# Tikhonov inversion of dipolar traces: filter factors and resolution

## 1. Premises

- Each particle carries two spin-1/2 labels at a fixed distance $r$. They are point dipoles with the free-electron $g$ factor and no exchange. Different particles do not interact.
- The coupling is taken in the weak-coupling form $H=\hbar\omega u\,S_{1z}S_{2z}$. Here $u=1-3z^2$, and $z$ is the cosine of the angle between the interspin vector and the field.
- Pulses are ideal and orientations isotropic. Since $u$ is even, $z$ may be taken uniform on $[0,1]$.

The dipolar angular frequency is

$$\omega=\frac{D}{r^3},\qquad D=\frac{\mu_0 g_e^2\mu_B^2}{4\pi\hbar},$$

with $D/2\pi=$ 52.04 MHz nm³.

A pump pulse flips one spin and shifts the frequency of the other by $\pm\omega u$. The echo acquires the phase $\pm\omega ut$, where $t$ is the pump position measured from the point of zero phase. Averaging over both signs and all orientations gives the kernel

$$\kappa(x)=\int_0^1\cos(xu)\,dz,\qquad x=\frac{Dt}{r^3}.\tag{1}$$

Since $\int_0^1u^2\,dz=4/5$,

$$\kappa(x)=1-\tfrac25x^2+O(x^4).\tag{2}$$

The inequality $\cos\varphi\ge1-\varphi^2/2$ also gives $\kappa\ge1-\tfrac25x^2$.

**Data.** $V$ is the modulated part of the echo, in units of its noise-free value at $t=0$. It is sampled at times $t_i$. The distances $r_j$ have true populations $P_j^\circ$ that sum to 1:

$$V=KP^\circ+\varepsilon,\qquad K_{ij}=\kappa(Dt_i/r_j^3).$$

The errors $\varepsilon_i$ are uncorrelated, with zero mean and variance $\sigma^2$. The signal-to-noise ratio is $1/\sigma$.

**Estimate.** $\hat P$ minimises

$$F(P)=|KP-V|^2+\alpha^2|LP|^2.\tag{3}$$

Norms are Euclidean and $L$ is a dimensionless matrix. The parameter $\alpha$ is fixed independently of the noise realisation. Neither positivity nor normalisation is imposed on $\hat P$.

## 2. Smallest model: two distances, two samples

A difference penalty needs two distances, and two populations need two samples. Take $r_1$ and $r_2=qr_1$ with $q>1$, and sample at $t_1=0$ and $t_2=t_{\max}$. From here on $x=Dt_{\max}/r_1^3$ in the model, and

$$K=\begin{pmatrix}1&1\\k_1&k_2\end{pmatrix},\qquad L=\begin{pmatrix}1&-1\end{pmatrix},\qquad k_1=\kappa(x),\quad k_2=\kappa(x/q^3).$$

Introduce the total $m=P_1+P_2$ and the contrast $d=P_1-P_2=LP$. Define

$$\bar k=\frac{k_1+k_2}{2},\qquad \delta=\frac{k_1-k_2}{2},$$

and suppose $\delta\ne0$. Then (3) reads

$$F=(m-V_1)^2+(\bar km+\delta d-V_2)^2+\alpha^2d^2.$$

**Step 1: no penalty.** At $\alpha=0$ both residuals vanish for $m=V_1$ and $d=d_{\mathrm u}$, where

$$d_{\mathrm u}=\frac{V_2-\bar kV_1}{\delta}.\tag{4}$$

**Step 2: eliminate the total.** At fixed $d$, the condition $\partial F/\partial m=0$ gives

$$m=V_1+\eta\,(d_{\mathrm u}-d),\qquad \eta=\frac{\bar k\delta}{1+\bar k^2}.$$

Substitution leaves a problem in one variable:

$$F=s^2(d-d_{\mathrm u})^2+\alpha^2d^2,\qquad s=\frac{|\delta|}{\sqrt{1+\bar k^2}}.\tag{5}$$

**Step 3: minimise over the contrast.**

$$\hat d=f\,d_{\mathrm u},\qquad f=\frac{s^2}{s^2+\alpha^2},\qquad \hat m=V_1+\eta(1-f)\,d_{\mathrm u}.\tag{6}$$

The populations are $\hat P_{1,2}=(\hat m\pm\hat d)/2$. The penalty multiplies the unregularised contrast by the **filter factor** $f$. It falls from 1 at $\alpha=0$, through $1/2$ at $\alpha=s$, towards 0.

## 3. Bias against noise

Let $d^\circ\ne0$ be the true contrast. Insert the data model into (4):

$$d_{\mathrm u}=d^\circ+\frac{\varepsilon_2-\bar k\varepsilon_1}{\delta}.$$

So $d_{\mathrm u}$ is unbiased, with variance $\sigma^2(1+\bar k^2)/\delta^2=\sigma^2/s^2$. With angle brackets for the noise average, (6) gives

$$\langle\hat d\rangle-d^\circ=-(1-f)\,d^\circ,\qquad \operatorname{Var}\hat d=\frac{f^2\sigma^2}{s^2}.\tag{7}$$

As $\alpha$ rises, the magnitude of the bias grows and the variance falls. The mean square error is the squared bias plus the variance:

$$E=\frac{\alpha^4d^{\circ2}+\sigma^2s^2}{(s^2+\alpha^2)^2},\qquad \frac{\partial E}{\partial(\alpha^2)}=\frac{2s^2(\alpha^2d^{\circ2}-\sigma^2)}{(s^2+\alpha^2)^3}.$$

The derivative changes sign once, from negative to positive. The minimum is at

$$\alpha_*=\frac{\sigma}{|d^\circ|},\qquad f_*=\frac{s^2d^{\circ2}}{s^2d^{\circ2}+\sigma^2},\qquad E_*=f_*\frac{\sigma^2}{s^2}.\tag{8}$$

Thus $\alpha_*$ is set by the noise and the true contrast, independently of the kernel. It lowers the root-mean-square (rms) error by the factor $\sqrt{f_*}$.

## 4. Numbers: a labelled ligand shell

Take a model gold nanoparticle whose core sets the geometry and has no effect on the spins. The following parameters are assumed, and all results below belong to this model:

- The core diameter is 6 nm, and the labels sit 2 nm above the surface.
- One class of pairs is antipodal, so $r_2=$ 10.0 nm.
- The other class spans a chord $r_1=$ 8 nm, so $q=$ 1.25.
- The population of the shorter distance is $P_1^\circ=$ 0.8, so $d^\circ=$ 0.60.

The signal-to-noise ratio is 20, so $\sigma=$ 0.050. The trace length is $t_{\max}=$ 2.0 μs. Equations (1) and (5) give

| $x$ | $k_1$ | $k_2$ | $\bar k$ | $\delta$ | $s$ |
|---|---|---|---|---|---|
| 1.28 | 0.481 | 0.839 | 0.660 | −0.179 | 0.150 |

From (8), $\alpha_*=$ 0.0833. Equation (7) gives the errors of the contrast:

| $\alpha$ | $f$ | bias | standard deviation | rms error |
|---|---|---|---|---|
| 0 | 1 | 0 | 0.334 | 0.334 |
| $\alpha_*/2$ | 0.928 | -0.043 | 0.310 | 0.313 |
| $\alpha_*$ | 0.763 | -0.142 | 0.255 | 0.292 |
| $2\alpha_*$ | 0.446 | -0.332 | 0.149 | 0.364 |
| $4\alpha_*$ | 0.168 | -0.499 | 0.056 | 0.503 |

**One trace.** Take the made-up readings $V_1=$ 1.05 and $V_2=$ 0.49.

- At $\alpha=0$: $d_{\mathrm u}=$ 1.13, $\hat P_1=$ 1.091 and $\hat P_2=$ -0.041. The second population is negative.
- At $\alpha=\alpha_*$: $\hat d=$ 0.864, $\hat P_1=$ 0.946 and $\hat P_2=$ 0.082. Both populations are positive and closer to the true values.

## 5. Resolution and longest distance

**Convention.** The pair is called resolved if

$$s\ge\frac{\sigma}{|d^\circ|}=\alpha_*.\tag{9}$$

By (8) this is equivalent to $f_*\ge1/2$. By (7) it also means that the true contrast is at least one standard deviation of $d_{\mathrm u}$.

### Smallest separation

Hold $r_1$ and $t_{\max}$ at the values of Section 4, where $x<\pi/2$ and $k_1>0$.

- Since $|u|\le2$, every cosine in (1) decreases for arguments of $\kappa$ between 0 and $\pi/2$. Hence $|\delta|$ grows with $q$.
- With $\bar k=k_1+|\delta|$, one finds $\partial s/\partial|\delta|=(1+k_1\bar k)/(1+\bar k^2)^{3/2}>0$.

So $s$ grows with $q$, and equality in (9) has a single root. It is $q=$ 1.098, a smallest resolved separation $r_2-r_1=$ 0.78 nm.

### Longest distance

Now hold $q$, $d^\circ$ and $\sigma$ fixed. Then $s$ depends on $r_1$ and $t_{\max}$ through $x$ alone, and $s=0$ at $x=0$. Let $x_*$ be the smallest positive root of $s(x)=\alpha_*$. Every $x<x_*$ fails (9), so the largest resolved $r_1$ is

$$r_{\max}=\left(\frac{Dt_{\max}}{x_*}\right)^{1/3}.\tag{10}$$

A root found in $0<x\le1$ is the smallest one, because $s$ increases on that interval. To see this, put $\varphi=|u|x\le2$ and $\psi=\varphi/q^3$. Then

$$x\frac{d}{dx}(k_2-k_1)=\int_0^1(\varphi\sin\varphi-\psi\sin\psi)\,dz.$$

1. The derivative of $\varphi\sin\varphi$ is $\sin\varphi+\varphi\cos\varphi$. It is positive up to $\pi/2$ and then decreases to 0.077, still positive, at $\varphi=2$.
2. Since $\psi\le\varphi$, the integral is positive, and $|\delta|$ increases with $x$.
3. Meanwhile $\bar k$ decreases and stays positive, since $\kappa\ge1-\tfrac25x^2$. The denominator of $s$ therefore decreases.

For the shell, the root is $x_*=$ 0.920, inside the interval. The table gives $x$, $s$ and $f_*$ for the pair of Section 4, together with the limit (10).

| $t_{\max}$ (μs) | $x$ | $s$ | $f_*$ | $r_{\max}$ (nm) |
|---|---|---|---|---|
| 1.0 | 0.639 | 0.0415 | 0.199 | 7.08 |
| 2.0 | 1.28 | 0.150 | 0.763 | 8.93 |
| 4.0 | 2.55 | 0.289 | 0.923 | 11.2 |

The first trace fails (9), and the other two meet it. The shortest trace that resolves this pair has $t_{\max}=x_*r_1^3/D=$ 1.44 μs.

Equation (10) is an upper limit. A pair with $x>1$ must still be checked against (9), since $s$ vanishes wherever $k_1=k_2$.

### Dependence on noise

For $x\to0$, equation (2) gives $\delta\to-\tfrac15x^2(1-q^{-6})$ and $\bar k\to1$. Hence

$$s=\frac{1-q^{-6}}{5\sqrt2}\,x^2+O(x^4).$$

In the limit $\sigma\to0$ the root $x_*$ tends to zero, and

$$r_{\max}\simeq(Dt_{\max})^{1/3}\left[\frac{|d^\circ|\,(1-q^{-6})}{5\sqrt2\,\sigma}\right]^{1/6}.\tag{11}$$

For the conditions of Section 4, (11) gives 9.01 nm, against 8.93 nm from (10).

Over what range of $x$ is the pair resolved, and how far does the small-$x$ form hold? The plot shows $s$ against $x$ at $q=$ 1.25, with the threshold $\alpha_*=$ 0.0833 of (9): the $x^2$ law stays close to the full curve up to the crossing at $x_*=$ 0.920, which is why (11) agrees with (10). At larger $x$ the full $s$ passes through a maximum and drops below the threshold again in a window around $x=$ 5.0, where $k_1=k_2$.

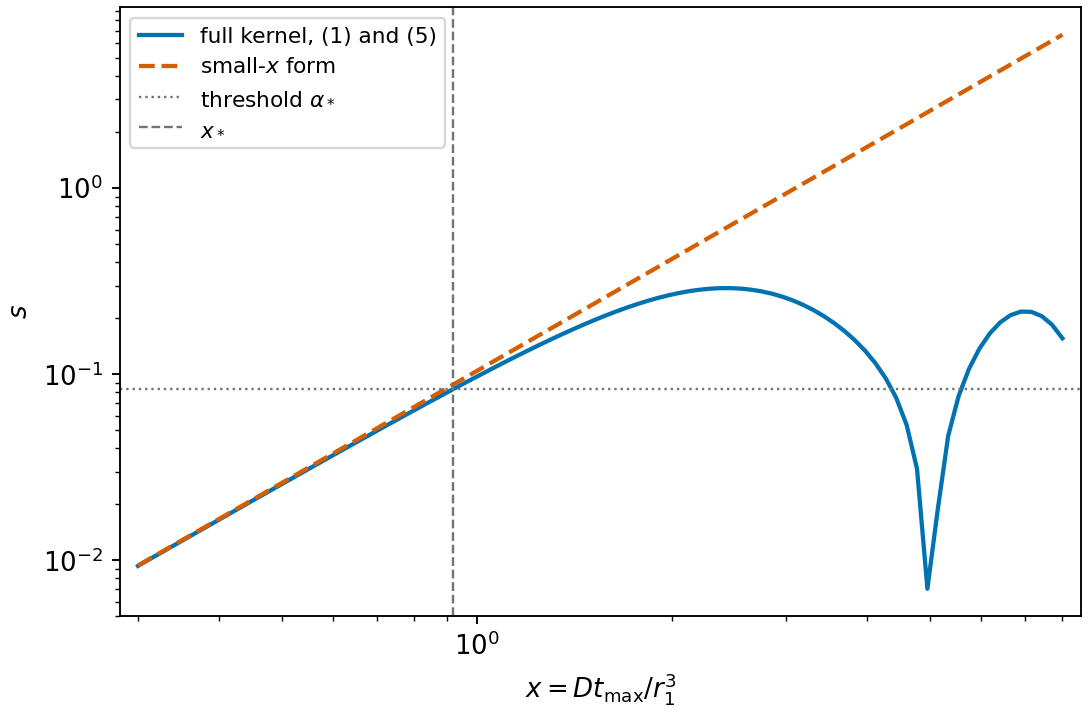

Doubling $r_{\max}$ takes a trace $2^3$ times longer at the same $\sigma$. In the limit (11) it can instead be done with a signal-to-noise ratio $2^6$ times higher. Solving (9) again with $\sigma/2^6$ multiplies the shell's $r_{\max}$ by 2.02.

## 6. General statement

Allow any number of samples and distances. Suppose $\alpha>0$, and that no nonzero vector is annihilated by both $K$ and $L$. Then $K^TK+\alpha^2L^TL$ is positive definite. Setting the gradient of (3) to zero gives the unique minimiser

$$\hat P=(K^TK+\alpha^2L^TL)^{-1}K^TV.\tag{12}$$

**Modes.** Two symmetric matrices with a positive definite sum can be diagonalised by one congruence. So there is a basis $w_i$ in which the vectors $Kw_i$ are mutually orthogonal, and so are the vectors $Lw_i$. Put

$$a_i=|Kw_i|,\qquad b_i=|Lw_i|,\qquad s_i=a_i/b_i.$$

The $s_i$ are the **generalised singular values** of the pair $(K,L)$, with $s_i=\infty$ for $b_i=0$.

Expand $\hat P=\sum_i\hat c_iw_i$ and $P^\circ=\sum_ic_i^\circ w_i$. Equation (12) separates into

$$(a_i^2+\alpha^2b_i^2)\,\hat c_i=(Kw_i)^TV.$$

For $a_i>0$,

$$\hat c_i=f_i\,\frac{(Kw_i)^TV}{a_i^2},\qquad f_i=\frac{s_i^2}{s_i^2+\alpha^2}.\tag{13}$$

A mode with $b_i=0$ has $f_i=1$. A mode with $a_i=0$ has $f_i=0$ and $\hat c_i=0$.

**Bias and noise.** Orthogonality of the $Kw_i$ makes the $\hat c_i$ uncorrelated. For $a_i>0$,

$$\langle\hat c_i\rangle-c_i^\circ=-(1-f_i)\,c_i^\circ,\qquad \operatorname{Var}\hat c_i=\frac{f_i^2\sigma^2}{a_i^2}.\tag{14}$$

- The variance of any linear combination $g^T\hat P$ is $\sum_i(g^Tw_i)^2\operatorname{Var}\hat c_i$. It cannot increase with $\alpha$.
- The magnitude of the bias of each mode cannot decrease with $\alpha$.
- The same holds for $|KB|$ and $|LB|$, where $B=\langle\hat P\rangle-P^\circ$. For example, $|LB|^2=\sum_ib_i^2(1-f_i)^2c_i^{\circ2}$.
- The bias of a single population is a sum over modes with either sign, so (14) does not make it monotonic.

**Scaling.** Replace every $t_i$ by $\lambda t_i$ and every $r_j$ by $\lambda^{1/3}r_j$. Each entry of $K$ is unchanged. Keep the number of samples, $\sigma$, $L$, $\alpha$ and $P^\circ$ fixed. Then all $s_i$, $f_i$, biases and variances are unchanged too. Any longest recoverable distance defined through them therefore scales as $t_{\max}^{1/3}$.

## 7. The model as a case of the general statement

The two modes of Section 2 are

$$w_1=\tfrac12(1,1)^T,\qquad w_2=\tfrac12(1,-1)^T-\eta\,w_1.$$

Their images are orthogonal:

$$Kw_1=(1,\bar k)^T,\qquad Kw_2=\frac{\delta}{1+\bar k^2}\,(-\bar k,1)^T.$$

| General quantity | Mode 1 | Mode 2 |
|---|---|---|
| $a_i$ | $\sqrt{1+\bar k^2}$ | $s$ |
| $b_i$ | 0 | 1 |
| $s_i$ | $\infty$ | $s$ |
| $f_i$ | 1 | $f$ |
| coefficient $c_i$ | $m+\eta d$ | $d$ |

- The quantity $s$ of (5) is the finite generalised singular value. For mode 2, (13) and (14) reduce to (6) and (7).
- The unfiltered coefficient is $m+\eta d$. The total $m$ therefore carries the bias $\eta(1-f)d^\circ$, which is −0.012 for the shell at $\alpha_*$.
- With a single filtered mode, $B=-(1-f)\,d^\circ w_2$. In this model the bias of each population is monotonic in $\alpha$ as well.
- The invariance of $K$ fixes the exponent $1/3$ in (10). The prefactor $(D/x_*)^{1/3}$ depends on the noise, the contrast, the distance ratio and the convention (9).